\section*{Pipe transport from two readings on a low-angle boundary}

A textured fcc metal film, a model of a gold line, carries current at 200 °C. Two grains lie side by side across the line. They are tilted by $\theta=3^\circ$ about the current direction, and a symmetric tilt boundary separates them. Its edge dislocations run parallel to the current and are stacked through the film thickness $t=300$ nm. Their Burgers vector, of assumed length $b=0.29$ nm, is normal to the boundary.

The following readings are made for this exercise and rounded as data are. The errors are independent standard uncertainties.
\begin{itemize}
\item Misorientation: $\theta=3^\circ\pm0.2^\circ$.
\item Tracer diffusion along the lines, without current: $s=\delta D_{\mathrm{gb}}=91\pm7$ nm$^3$/s, where $\delta$ is the boundary width.
\item Atoms drifting along the boundary towards the anode, at field magnitude $E=400$ V/m: $\dot N=78\pm5$ s$^{-1}$.
\end{itemize}
Find the pipe product $P=A_pD_p$ (pipe area times pipe diffusivity) and the effective charge number $Z^*$. Take $t$, $E$, $b$ and the temperature $T$ as exact.

\subsection*{Forward model}

Rotating the two grains by $\pm\theta/2$ opens a mismatch $2L\sin(\theta/2)$ over a boundary height $L$. The $L/h$ dislocations in that height supply $Lb/h$, so their spacing is $h=b/[2\sin(\theta/2)]$. With transport confined to the pipes, each line contributes $P$, and
\begin{equation}
s=\frac{P}{h}=\frac{2\sin(\theta/2)}{b}\,P .
\end{equation}

The force on an atom is $Z^*q$ times the field, with $q>0$ the elementary charge. Along the electron flow, towards the anode, the field component is $-E$. In linear response the mobility is $D_p/(k_BT)$, with any correlation factor absorbed in $Z^*$. Without stress or concentration gradients,
\begin{equation}
\dot N=-\,t\,s\,n\,\frac{Z^*qE}{k_BT},\qquad n=\frac{\sqrt2}{b^3}.
\end{equation}
The atomic density $n$ follows from four atoms per cubic cell of edge $\sqrt2\,b$. For small $\theta$ in radians, $2\sin(\theta/2)\to\theta$, so at fixed $P$ and $Z^*$ the drift rate rises linearly with misorientation.

\subsection*{Inversion}

\begin{equation}
P=\frac{b\,s}{2\sin(\theta/2)},\qquad
Z^*=-\frac{k_BT\,\dot N}{t\,s\,n\,qE}.
\end{equation}
The spacing is $h=5.54$ nm, which gives $P=504$ nm$^4$/s and $Z^*=-5.0$. The negative sign means that the force points along the electron flow.

The readings contain $A_p$ and $D_p$ only as a product, so they cannot separate them. An assumed pipe area of 0.6 nm$^2$ would give $D_p=840$ nm$^2$/s.

\subsection*{How the errors carry through}

Differentiating the logarithms gives, to first order,
\begin{equation}
\frac{\delta P}{P}=\frac{\delta s}{s}-\frac12\cot\frac{\theta}{2}\,\delta\theta,\qquad
\frac{\delta Z^*}{Z^*}=\frac{\delta\dot N}{\dot N}-\frac{\delta s}{s},
\end{equation}
with $\delta\theta$ in radians. Independent errors add in quadrature:
\begin{equation}
\begin{aligned}
\left(\frac{\sigma_P}{P}\right)^2&=\left(\frac{\sigma_s}{s}\right)^2+\left(\frac12\cot\frac{\theta}{2}\,\sigma_\theta\right)^2,\\
\left(\frac{\sigma_{Z}}{Z^*}\right)^2&=\left(\frac{\sigma_{\dot N}}{\dot N}\right)^2+\left(\frac{\sigma_s}{s}\right)^2 .
\end{aligned}
\end{equation}
Hence $\sigma_P=51$ nm$^4$/s and $\sigma_Z=0.5$.

The tracer reading contributes 7.7\% to the relative error of $P$ and the angle 6.7\%, so the tracer reading is the larger source of error in $P$. The angle error does not enter $Z^*$, because both transport readings come from the same boundary.

The two results share the tracer error, and their relative errors have covariance $-(\sigma_s/s)^2$. In the product $PZ^*$ this error cancels:
\begin{equation}
PZ^*=-\frac{b\,k_BT\,\dot N}{2\sin(\theta/2)\,t\,n\,qE}.
\end{equation}
If $P$ and $Z^*$ are the same at another small angle, with $h\ll t$, this product sets the drift rate there at the same $t$, $E$ and $T$, without tracer data.

How fast would atoms drift along a boundary with another small misorientation? The plot shows $\dot N$ predicted from $PZ^*$ for an exactly known new angle, with $P$ and $Z^*$ unchanged, $t=300$ nm, $E=400$ V/m and a temperature of 200 °C. The rate rises almost linearly with the angle, and the outer lines, which carry the errors of the drift and angle readings, stay 9.2\% above and below it.

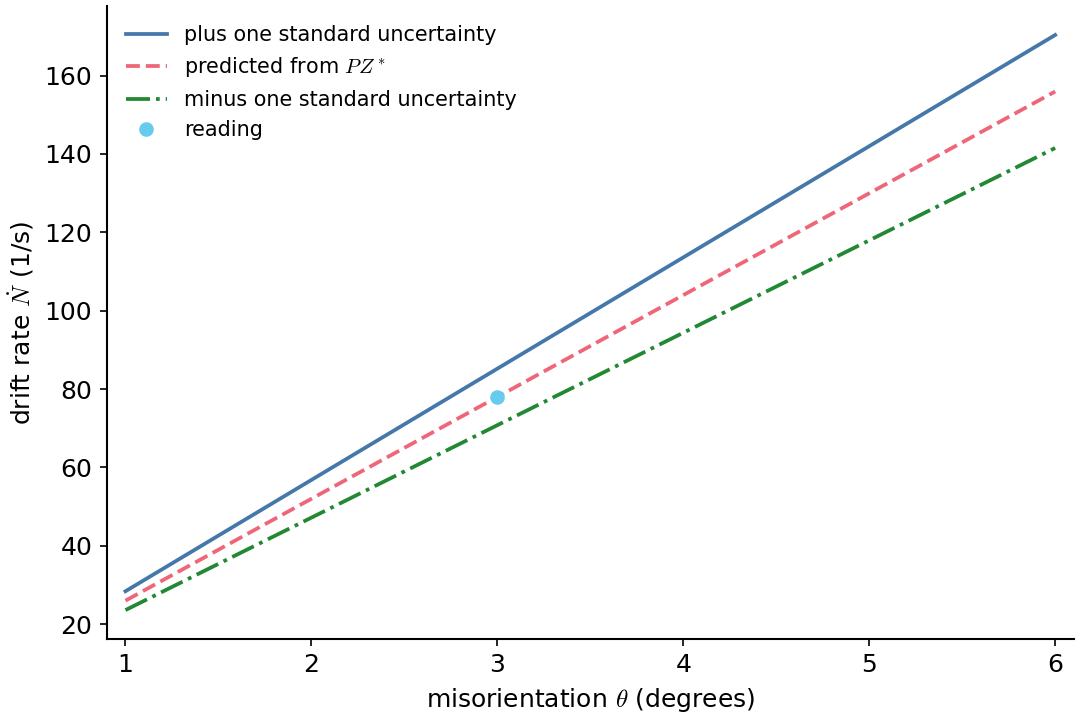

The assumed $b$ acts differently: a small relative change $\varepsilon$ in $b$ shifts $P$ by the fraction $\varepsilon$ and $Z^*$ by $3\varepsilon$.